# Where do the canonical d and f hopping integrals come from, and what do they give for simple cubic versus fcc?

## Question

In canonical band theory the d–d hopping between two atoms a distance $R$ apart is written as

$$(dd\sigma,\,dd\pi,\,dd\delta)=10\,(-6,\,4,\,-1)\,(S/R)^5 ,$$

where $S$ is the Wigner–Seitz radius. The f–f hopping has the ratios $20:-15:6:-1$ and falls as $R^{-7}$.

How do these integers and their alternating signs follow from the orbitals? Which sum rules do they impose on the bands? And if I put the same atoms on a simple cubic and on an fcc lattice with the same $S$, does fcc, with twice as many nearest neighbours, get the broader band?

## Answer

The integers are binomial coefficients, which appear when the tail $r^{-(l+1)}Y_{lm}$ of one atom is expanded about a neighbour. Their alternating sum vanishes, which keeps the mean of the levels at the band centre at every wave vector. The sum of their squares, together with the distances to the neighbours, fixes the root-mean-square (rms) width of the canonical band. At equal $S$ that width is larger for simple cubic than for fcc. Problems 1 to 6 build the theory, and Problems 7 to 9 apply it to the two lattices.

**Conventions.** Identical atoms occupy the sites $\mathbf R$ of a Bravais lattice, and $S$ is defined by the volume per atom, $\Omega=4\pi S^3/3$. The spherical harmonics $Y_{lm}$ are normalised, carry the Condon–Shortley phase and refer to parallel axes on all sites. We take $l\ge2$. The decaying and the regular solutions of Laplace's equation are scaled as

$$K_{lm}(\mathbf r)=\Big(\frac Sr\Big)^{l+1}Y_{lm}(\hat{\mathbf r}),\qquad J_{lm}(\mathbf r)=\frac{1}{2(2l+1)}\Big(\frac rS\Big)^{l}Y_{lm}(\hat{\mathbf r}).$$

A tail centred at $\mathbf R$ is harmonic in the ball $r<R$, so there it has an expansion in regular solutions of all orders $l'\ge0$:

$$K_{lm}(\mathbf r-\mathbf R)=-\sum_{l'm'}J_{l'm'}(\mathbf r)\,G_{l'm',lm}(\mathbf R).\tag{1}$$

The dimensionless coefficients $G$ are the **canonical structure constants**. We write $G(\mathbf R)$ for the square block with $l'=l$, which has $2l+1$ rows.

### Problem 1. A bond along the z axis

*Find $G(\mathbf R)$ for $\mathbf R=R\,\hat{\mathbf z}$.*

**Solution.** Both centres lie on the $z$ axis and share the azimuth $\varphi$. The left side of (1) is proportional to $e^{im\varphi}$, so the terms with $m'\ne m$ vanish and the block is diagonal. Call its diagonal elements $G_{llm}$.

For $m\ge0$,

$$Y_{lm}=(-1)^mN_{lm}\,\sin^m\theta\;P_l^{(m)}(\cos\theta)\,e^{im\varphi},$$

where $N_{lm}>0$ normalises the function and $P_l^{(m)}$ is the $m$-th derivative of the Legendre polynomial. Define the nonzero constant $c_{lm}=(-1)^mN_{lm}P_l^{(m)}(1)$. Near the north pole $Y_{lm}$ behaves as $c_{lm}\sin^m\theta\,e^{im\varphi}$. Near the south pole it has the extra factor $(-1)^{l+m}$, which is the parity of $P_l^{(m)}$.

Now take a point at height $z$, with $0<z<R$, at a small distance $\rho$ from the axis. Seen from the origin, it lies near the north pole, with $\sin\theta\to\rho/z$. Seen from the neighbour, it lies near the south pole at distance $R-z$, with $\sin\theta\to\rho/(R-z)$. Divide (1) by $\rho^me^{im\varphi}$ and let $\rho\to0$:

$$\frac{(-1)^{l+m}\,c_{lm}\,S^{l+1}}{(R-z)^{l+m+1}}=-\sum_{l'\ge m}\frac{c_{l'm}\,z^{\,l'-m}}{2(2l'+1)\,S^{l'}}\;G_{l'm,lm}.$$

The right side is a power series in $z$. The left side becomes one through the binomial series

$$\frac1{(R-z)^{l+m+1}}=\sum_{n=0}^\infty\binom{l+m+n}{n}\frac{z^n}{R^{\,l+m+1+n}} .$$

The term $l'=l$ belongs to $n=l-m$, whose coefficient is $\binom{2l}{l-m}R^{-(2l+1)}$. The constant $c_{lm}$ cancels between the two sides, which leaves

$$\boxed{G_{llm}=(-1)^{l+m+1}\,2(2l+1)\,\frac{(2l)!}{(l+m)!\,(l-m)!}\,\Big(\frac SR\Big)^{2l+1}.}\tag{2}$$

Complex conjugation of (1), with $Y_{l,-m}=(-1)^mY_{lm}^*$, gives the same value for $-m$ as for $m$. Hence (2) holds for $-l\le m\le l$.

### Problem 2. The d and f values

*Evaluate (2) for $l=2$ and $l=3$. Label $|m|=0,1,2,3$ by $\sigma,\pi,\delta,\phi$.*

**Solution.** The ratio of factorials is $\binom{2l}{l+m}$, so we read row $2l$ of Pascal's triangle from the middle outwards.

For $l=2$ the row is $1,4,6,4,1$, the prefactor $2(2l+1)$ is 10, and the sign at $m=0$ is negative:

$$(dd\sigma,\,dd\pi,\,dd\delta)=10\,(-6,\,4,\,-1)\,(S/R)^5.\tag{3}$$

For $l=3$ the row is $1,6,15,20,15,6,1$, the prefactor is 14, and the sign at $m=0$ is positive:

$$(ff\sigma,\,ff\pi,\,ff\delta,\,ff\phi)=14\,(20,\,-15,\,6,\,-1)\,(S/R)^7.\tag{4}$$

The $\sigma$ value occurs once in the block, and each of the others occurs twice. The signs alternate because the two atoms face each other with opposite poles, and the relative sign of the poles is $(-1)^{l+m}$.

### Problem 3. From expansion coefficients to hopping integrals

*Model each atom by a bounded spherical well $v(r)$ that vanishes for $r>b$, with $2b$ smaller than the nearest-neighbour distance. Assume that the well has a shell of states $\psi_{lm}$ at zero energy. Show that the two-centre hopping integral is $G(\mathbf R)$ times a positive constant.*

**Solution.** Outside the well the Schrödinger equation at zero energy is Laplace's equation. There $\psi_{lm}=A\,K_{lm}$, with a real amplitude $A$ fixed by normalisation. The state is normalisable because $\int^\infty r^{-2l}\,dr$ converges.

Write $\psi_{\mathbf R}=\psi_{lm}(\mathbf r-\mathbf R)$. The kinetic energy plus the well at $\mathbf R$ annihilates this function. The matrix element of the two-well Hamiltonian therefore reduces to

$$h_{m'm}(\mathbf R)=\int_{r<b}\psi_{lm'}^*\,v\,\psi_{\mathbf R}\,d^3r .$$

Inside this sphere $v\,\psi_{lm'}^*=(\hbar^2/2m_e)\nabla^2\psi_{lm'}^*$, where $m_e$ is the electron mass. Also $\nabla^2\psi_{\mathbf R}=0$ there, since the wells do not overlap. Green's second identity turns the volume integral into a surface integral:

$$h_{m'm}=\frac{\hbar^2}{2m_e}\oint_{r=b}\big(\psi_{\mathbf R}\,\partial_r\psi_{lm'}^*-\psi_{lm'}^*\,\partial_r\psi_{\mathbf R}\big)\,d^2r .$$

Insert (1) for $\psi_{\mathbf R}$. Orthogonality of the spherical harmonics selects the single term $-A\,J_{lm'}\,G_{lm',lm}$. The radial factors $J_l$ and $K_l$ of the two Laplace solutions satisfy

$$r^2\,(J_lK_l'-K_lJ_l')=\frac{-(l+1)-l}{2(2l+1)}\,S=-\frac S2 .$$

The two minus signs cancel, and

$$h(\mathbf R)=\Delta\,G(\mathbf R),\qquad \Delta=\frac{\hbar^2A^2S}{4m_e}>0.\tag{5}$$

The factor $2(2l+1)$ in $J_{lm}$ and the minus sign in (1) are thus the conventions that give $\Delta$ this form and a positive sign.

The atom fixes the product $AS^{l+1}$, which is the coefficient of $r^{-(l+1)}$ in its tail. For a given atom, therefore, $\Delta\propto S^{-(2l+1)}$, and two lattices with the same $S$ have the same $\Delta$.

### Problem 4. The trace rule

*Define the canonical band model by these premises: one $l$ shell per site with no coupling to other shells, orbitals treated as orthonormal, a common on-site energy $C$, and the hopping (5). Show that the mean of the $2l+1$ band energies equals $C$ at every wave vector $\mathbf k$.*

**Solution.** Under a rotation, $K_{lm}$ and $J_{lm}$ transform with the same unitary matrix. Let $D$ be that matrix for a rotation that takes $\hat{\mathbf z}$ into the bond direction. Then (1) gives

$$G(\mathbf R)=D\;\mathrm{diag}(G_{ll,-l},\dots,G_{lll})\;D^\dagger.\tag{6}$$

The block of any bond is thus Hermitian, with the eigenvalues (2). Inversion multiplies both $K_{lm}$ and $J_{lm}$ by $(-1)^l$, so $G(-\mathbf R)=G(\mathbf R)$. By Bloch's theorem the Hamiltonian at wave vector $\mathbf k$ is $C+\Delta\,G(\mathbf k)$, with

$$G(\mathbf k)=\sum_{\mathbf R\ne0}e^{i\mathbf k\cdot\mathbf R}\,G(\mathbf R)=\sum_{\mathbf R\ne0}\cos(\mathbf k\cdot\mathbf R)\,G(\mathbf R).\tag{7}$$

The sum converges absolutely in three dimensions because $2l+1>3$.

The eigenvalues $\varepsilon_i(\mathbf k)$ of $G(\mathbf k)$ are the canonical bands, and the energies are $C+\Delta\,\varepsilon_i(\mathbf k)$. A uniform expansion of the lattice leaves $S/R$ unchanged. The canonical bands of a lattice of given shape, as functions of $\mathbf kS$, are therefore independent of its scale.

The trace of (6) does not depend on $D$. With $j=l+m$, the binomial theorem gives

$$\mathrm{tr}\,G(\mathbf R)=-2(2l+1)\Big(\frac SR\Big)^{2l+1}\sum_{j=0}^{2l}(-1)^j\binom{2l}{j}=0,$$

because the sum is $(1-1)^{2l}$. For d states this reads $-6+2\cdot4-2\cdot1=0$, and for f states $20-2\cdot15+2\cdot6-2\cdot1=0$. Each term of (7) is traceless, so

$$\boxed{\sum_{i=1}^{2l+1}\varepsilon_i(\mathbf k)=0\quad\text{at every }\mathbf k.}\tag{8}$$

The mean band energy at each $\mathbf k$ is $C$. Since the trace vanishes bond by bond, (8) also holds when (7) is cut off after any shell of neighbours.

### Problem 5. The second-moment rule

*Define the moments per orbital by*

$$\mu_n=\frac1{2l+1}\Big\langle\sum_i\varepsilon_i(\mathbf k)^n\Big\rangle=\frac1{2l+1}\big\langle\mathrm{tr}\,G(\mathbf k)^n\big\rangle,$$

*where the brackets denote the average over the Brillouin zone. Express $\mu_2$ as a lattice sum.*

**Solution.** For a lattice vector $\mathbf R$, the average $\langle e^{i\mathbf k\cdot\mathbf R}\rangle$ is 1 if $\mathbf R=0$ and vanishes otherwise. Inserting (7) therefore leaves the sequences of $n$ hops that return to their starting site:

$$\mu_n=\frac1{2l+1}\sum_{\mathbf R^{(1)}+\dots+\mathbf R^{(n)}=0}\mathrm{tr}\big[G(\mathbf R^{(1)})\cdots G(\mathbf R^{(n)})\big].\tag{9}$$

A closed path of two hops goes to a site and comes back. It contributes $\mathrm{tr}[G(\mathbf R)G(-\mathbf R)]=\sum_mG_{llm}^2$, whatever the direction of the bond.

To sum the squares, compare the coefficients of $x^{2l}$ in $(1+x)^{2l}(1+x)^{2l}=(1+x)^{4l}$:

$$\sum_{j=0}^{2l}\binom{2l}{j}^2=\binom{4l}{2l}.$$

Multiplying by the squared prefactor $4(2l+1)^2$ and dividing by the $2l+1$ orbitals gives

$$\boxed{\mu_2=4(2l+1)\binom{4l}{2l}\sum_{\mathbf R\ne0}\Big(\frac SR\Big)^{4l+2}.}\tag{10}$$

The binomial coefficient is 70 for d states and 924 for f states, so

$$\mu_2^{(d)}=1400\sum_{\mathbf R\ne0}\Big(\frac SR\Big)^{10},\qquad \mu_2^{(f)}=25872\sum_{\mathbf R\ne0}\Big(\frac SR\Big)^{14}.$$

These are moments per orbital. Summed over the five d bands, the coefficient is 7000.

By (8) the first moment vanishes. The variance of the density of states is then $\Delta^2\mu_2$, and its rms width is $\Delta\sqrt{\mu_2}$. This width depends on the distances to the neighbours and not on the angles between the bonds.

### Problem 6. The d block for any direction

*Find the d block for a bond along the unit vector $\mathbf n$, in the real orbitals $xy$, $yz$, $xz$, $x^2-y^2$ and $3z^2-r^2$.*

**Solution.** The angular part of a real d orbital is $\hat{\mathbf r}\cdot Q\,\hat{\mathbf r}$, with $Q$ a real, symmetric, traceless $3\times3$ matrix. The overlap of two such functions on the sphere is proportional to $\mathrm{tr}(QQ')$, so we normalise to $\mathrm{tr}\,Q^2=1$. The $xy$ orbital has $Q_{xy}=Q_{yx}=1/\sqrt2$ and zeros elsewhere, and $yz$ and $xz$ follow by permuting the axes. The other two orbitals are $\mathrm{diag}(1,-1,0)/\sqrt2$ and $\mathrm{diag}(-1,-1,2)/\sqrt6$.

Choose axes 1, 2, 3 with axis 3 along $\mathbf n$, and project $Q$ on the five orbitals of that frame. The $\sigma$ amplitude is $3Q_{33}/\sqrt6$, and the two $\pi$ amplitudes are $\sqrt2\,Q_{13}$ and $\sqrt2\,Q_{23}$. The weights of the three bond types are

$$w_\sigma=\tfrac32(\mathbf n\cdot Q\mathbf n)^2,\qquad w_\pi=2\big[\,|Q\mathbf n|^2-(\mathbf n\cdot Q\mathbf n)^2\big],\qquad w_\delta=1-w_\sigma-w_\pi .$$

Write $G(\mathbf R)=10(S/R)^5M(\mathbf n)$. By (3) and (6), the expectation value of $M$ in the orbital $Q$ is

$$-6w_\sigma+4w_\pi-w_\delta=-1+10\,|Q\mathbf n|^2-\tfrac{35}2(\mathbf n\cdot Q\mathbf n)^2 .$$

A real symmetric matrix is determined by its quadratic form. For orbitals $\alpha$ and $\beta$ of the orthonormal set, therefore,

$$M_{\alpha\beta}=-\delta_{\alpha\beta}+10\,(Q_\alpha\mathbf n)\cdot(Q_\beta\mathbf n)-\tfrac{35}2\,(\mathbf n\cdot Q_\alpha\mathbf n)(\mathbf n\cdot Q_\beta\mathbf n).\tag{11}$$

The diagonal elements are

$$\begin{aligned}M_{xy}&=-1+5(n_x^2+n_y^2)-35\,n_x^2n_y^2,\\ M_{x^2-y^2}&=-1+5(n_x^2+n_y^2)-\tfrac{35}4(n_x^2-n_y^2)^2,\\ M_{3z^2-r^2}&=-\tfrac34\,(35\,n_z^4-30\,n_z^2+3),\end{aligned}\tag{12}$$

and those for $yz$ and $xz$ follow from $M_{xy}$ by permuting the axes.

### Problem 7. Simple cubic versus fcc: the widths

*Compare the d and f second moments of the simple cubic (sc) and fcc lattices at the same $S$.*

**Solution.** Let $R_1$ be the nearest-neighbour distance. The volume per atom is $R_1^3$ in sc and $R_1^3/\sqrt2$ in fcc. Hence

$$\Big(\frac S{R_1}\Big)_{\rm sc}=\Big(\frac3{4\pi}\Big)^{1/3},\qquad\Big(\frac S{R_1}\Big)_{\rm fcc}=2^{-1/6}\Big(\frac3{4\pi}\Big)^{1/3}.$$

At equal $S$ the twelve fcc neighbours are farther away than the six sc neighbours, by the factor $2^{1/6}$. With the first shell alone, (10) gives

$$\frac{\mu_2^{\rm sc}}{\mu_2^{\rm fcc}}=\frac6{12}\;2^{(4l+2)/6}=2^{(2l-2)/3}.$$

This is 1.59 for d states and 2.52 for f states. The shorter bond outweighs the smaller number of neighbours.

To include the other shells, define $L_p=\sum_{\mathbf R\ne0}(R_1/R)^p$, so that the lattice sum in (10) is $(S/R_1)^pL_p$ with $p=4l+2$. In terms of nonzero integer triples $\mathbf u$,

$$L_p^{\rm sc}=\sum_{\mathbf u}|\mathbf u|^{-p},\qquad L_p^{\rm fcc}=2^{p/2}\sum_{u_x+u_y+u_z\ \rm even}|\mathbf u|^{-p}.$$

We sum over the cube $|u_x|,|u_y|,|u_z|\le N$ with $N=6$ and bound the rest. There are $24q^2+2$ triples whose largest component has magnitude $q$, and each has $|\mathbf u|\ge q$. Comparison with an integral shows that the omitted part of $L_p^{\rm sc}$ is less than

$$\frac{24}{(p-3)\,N^{p-3}}+\frac{2}{(p-1)\,N^{p-1}} .$$

For fcc the bound is $2^{p/2}$ times this. The largest of the four bounds, that for $L_{10}^{\rm fcc}$, is 3.9 × 10⁻⁴.

| Quantity | sc | fcc |
|---|---|---|
| $S/R_1$ | 0.6204 | 0.5527 |
| $L_{10}$ | 6.426 | 12.31 |
| $L_{14}$ | 6.098 | 12.06 |
| $\mu_2$, d band | 75.9 | 45.8 |
| $\sqrt{\mu_2}$, d band | 8.71 | 6.77 |
| $\mu_2$, f band | 197 | 77.4 |
| $\sqrt{\mu_2}$, f band | 14.0 | 8.80 |

The ratio $\mu_2^{\rm sc}/\mu_2^{\rm fcc}$ is 1.66 for d states and 2.55 for f states. Both lattices have the same $\Delta$, so the rms width in sc is larger by the factor 1.29 for the d band and 1.60 for the f band. With an assumed value $\Delta=0.2$ eV for the d shell, the model has rms widths of 1.74 eV in sc and 1.35 eV in fcc.

For a given atom, Problem 3 gives $\Delta^2\propto S^{-10}\propto\Omega^{-10/3}$ in the d shell. To bring its d width down to the fcc value, the sc lattice would need a volume per atom larger by the factor $(\mu_2^{\rm sc}/\mu_2^{\rm fcc})^{3/10}$, which is 1.16.

### Problem 8. Simple cubic versus fcc: the d levels

*Keep the first shell of neighbours in (7). Find the d levels of both lattices at $\Gamma$ ($\mathbf k=0$) and at X, check the trace rule, and find the full width of the sc band. With $a$ the edge of the cubic cell of each lattice, X is $(0,0,\pi/a)$ in sc and $(0,0,2\pi/a)$ in fcc.*

**Solution.** The first shell carries 93.4 % of the d second moment in sc and 97.5 % in fcc. Its bonds have the common factor $t=10(S/R_1)^5$, which is 0.919 in sc and 0.516 in fcc.

At both $\Gamma$ and X, the reflections $x\to-x$, $y\to-y$, $z\to-z$ and $x\leftrightarrow y$ map each bond onto a bond with the same phase. The first three separate $xy$, $yz$ and $xz$ from one another and from the remaining pair. The fourth separates $x^2-y^2$ from $3z^2-r^2$. Thus $G(\mathbf k)$ is diagonal at these points, and (12) supplies what is needed:

| Bonds, with their opposites | Number | $xy$ | $yz$ | $xz$ | $x^2-y^2$ | $3z^2-r^2$ |
|---|---|---|---|---|---|---|
| sc $(1,0,0)$ | 2 | $4$ | $-1$ | $4$ | $-19/4$ | $-9/4$ |
| sc $(0,1,0)$ | 2 | $4$ | $4$ | $-1$ | $-19/4$ | $-9/4$ |
| sc $(0,0,1)$ | 2 | $-1$ | $4$ | $4$ | $-1$ | $-6$ |
| fcc $(1,\pm1,0)$ | 4 | $-19/4$ | $3/2$ | $3/2$ | $4$ | $-9/4$ |
| fcc $(1,0,\pm1)$ | 4 | $3/2$ | $3/2$ | $-19/4$ | $-11/16$ | $39/16$ |
| fcc $(0,1,\pm1)$ | 4 | $3/2$ | $-19/4$ | $3/2$ | $-11/16$ | $39/16$ |

At $\Gamma$ all phases are $+1$. At X the phase is $+1$ for bonds in the $xy$ plane and $-1$ for the others. Adding the rows with their numbers and phases gives $\varepsilon/t$:

| Point | $xy$ | $yz$ | $xz$ | $x^2-y^2$ | $3z^2-r^2$ |
|---|---|---|---|---|---|
| sc $\Gamma$ | $14$ | $14$ | $14$ | $-21$ | $-21$ |
| sc X | $18$ | $-2$ | $-2$ | $-17$ | $3$ |
| fcc $\Gamma$ | $-7$ | $-7$ | $-7$ | $21/2$ | $21/2$ |
| fcc X | $-31$ | $19$ | $19$ | $43/2$ | $-57/2$ |

Every row sums to zero, as (8) requires. At $\Gamma$ the levels form a triplet $t_{2g}$ and a doublet $e_g$, and the trace rule places them on opposite sides of $C$ at distances in the ratio $2:3$.

The order of the two levels is opposite in the two lattices. The difference $\varepsilon(e_g)-\varepsilon(t_{2g})$ is $-35t$ in sc, which equals −32.2. In fcc it is $+\tfrac{35}2t$, which equals 9.02.

For the width in sc, put $\xi_i=\cos k_ia$, so that

$$G(\mathbf k)=2t\,\big[\xi_xM(\hat{\mathbf x})+\xi_yM(\hat{\mathbf y})+\xi_zM(\hat{\mathbf z})\big].$$

By (11), none of these three matrices couples a $t_{2g}$ orbital to any other orbital of the set. The $xy$ band is $2t(4\xi_x+4\xi_y-\xi_z)$ and lies between $-18t$ and $18t$, as do the $yz$ and $xz$ bands.

In the $e_g$ subspace each of the three matrices has the eigenvalues $-6$ and $-1$, and so is negative definite. Every expectation value in that subspace is therefore lowest when all $\xi_i=1$ and highest when all $\xi_i=-1$. The $e_g$ bands run from $-21t$ at $\Gamma$ to $+21t$ at the zone corner. The full width of the first-shell sc band is $42t$, which corresponds to an energy of 38.6 $\Delta$.

The sc $e_g$ bands reach beyond the fcc levels on both sides of $C$ in the figure, which follows the first-shell d bands at equal $S$ along straight lines from $\Gamma$ to the zone corner in sc and from $\Gamma$ to X in fcc. They sweep through 38.6 $\Delta$, whereas the fcc levels spread over 27.1 $\Delta$ at X. The triplet and the doublet start from $\Gamma$ in opposite order in the two lattices, and at every point the five levels of each lattice sum to zero.

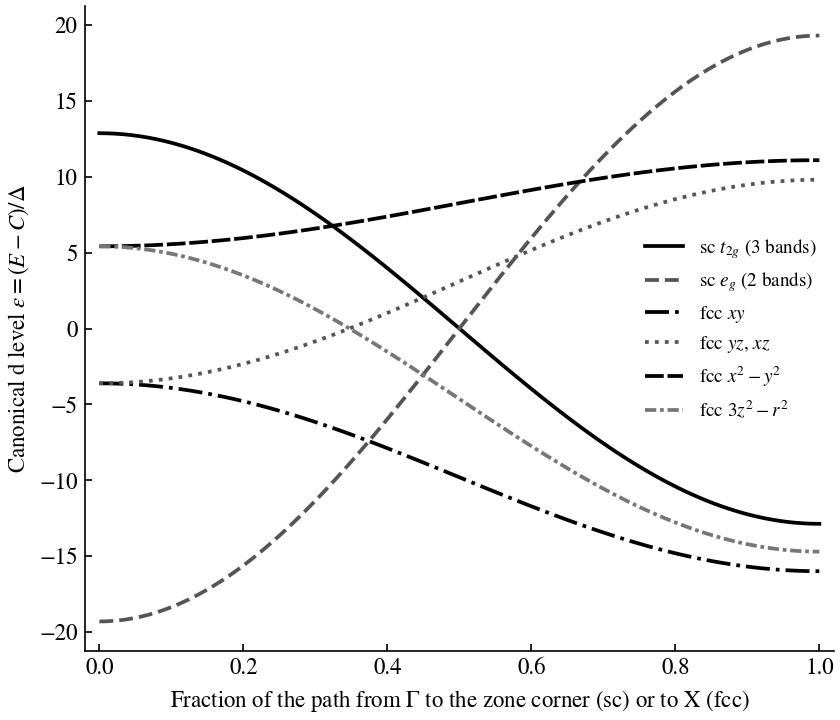

### Problem 9. Simple cubic versus fcc: the asymmetry

*Again with the first shell alone, find the third moment of the d band and the skewness $\mu_3/\mu_2^{3/2}$ for both lattices.*

**Solution.** In sc, a shift of $\mathbf k$ by $(\pi/a)(1,1,1)$ reverses the sign of every $\xi_i$, and hence of $G(\mathbf k)$. The density of states is symmetric about $C$, and all odd moments vanish.

In fcc, two neighbouring sites have four nearest neighbours in common. There are thus $12\cdot4=48$ closed paths of three hops from a site, each around an equilateral triangle. A rotation leaves the trace in (9) unchanged, so all these paths contribute the same amount, $t^3\tau$.

To find $\tau$, put the triangle in the $xy$ plane with the first hop along $x$, and write $M=M(\hat{\mathbf x})$. Each further hop is turned by $2\pi/3$ about $z$. Let $U$ represent this rotation on the d orbitals. Since $U^3=1$,

$$\tau=\mathrm{tr}\big[M\,(UMU^{-1})\,(U^2MU^{-2})\big]=\mathrm{tr}\,(MU)^3 .$$

Reflection in the plane of the triangle splits $MU$ into two blocks. The pair $(xz,yz)$ rotates through $2\pi/3$, which gives

$$MU=\begin{pmatrix}4&0\\0&-1\end{pmatrix}\begin{pmatrix}-\frac12&-\frac{\sqrt3}2\\ \frac{\sqrt3}2&-\frac12\end{pmatrix}.$$

In the set $(3z^2-r^2,\ x^2-y^2,\ xy)$ the first orbital is unchanged and the other two rotate through $4\pi/3$. With the off-diagonal element from (11),

$$MU=\begin{pmatrix}-\frac94&\frac{5\sqrt3}4&0\\ \frac{5\sqrt3}4&-\frac{19}4&0\\0&0&4\end{pmatrix}\begin{pmatrix}1&0&0\\0&-\frac12&\frac{\sqrt3}2\\0&-\frac{\sqrt3}2&-\frac12\end{pmatrix}.$$

Newton's identity gives the trace of the cube of a matrix as $e_1^3-3e_1e_2+3e_3$, where $e_j$ is the sum of its principal minors of order $j$. The first block has $(e_1,e_2,e_3)=(-\tfrac32,-4,0)$ and contributes -21.375. The second has $(-\tfrac{15}8,-\tfrac{35}2,24)$ and contributes -33.029. Their sum is $\tau=-54.404$.

Equations (9) and (10), restricted to the twelve nearest neighbours, now give

$$\mu_3=\tfrac{48}5\,\tau\,t^3=-522.3\,t^3,\qquad\mu_2=12\cdot14\,t^2=168\,t^2 .$$

The factor $t$ cancels in the skewness, which is −0.240 for fcc at any $S$ and $\Delta$.

At fixed $S$, then, the two lattices have their d bands centred on $C$ at every $\mathbf k$. Summed over all neighbours, the simple cubic band has 1.29 times the rms width of the fcc band. With nearest-neighbour hopping the simple cubic density of states is symmetric about $C$, while the triangles of the fcc lattice give it a skewness of −0.240.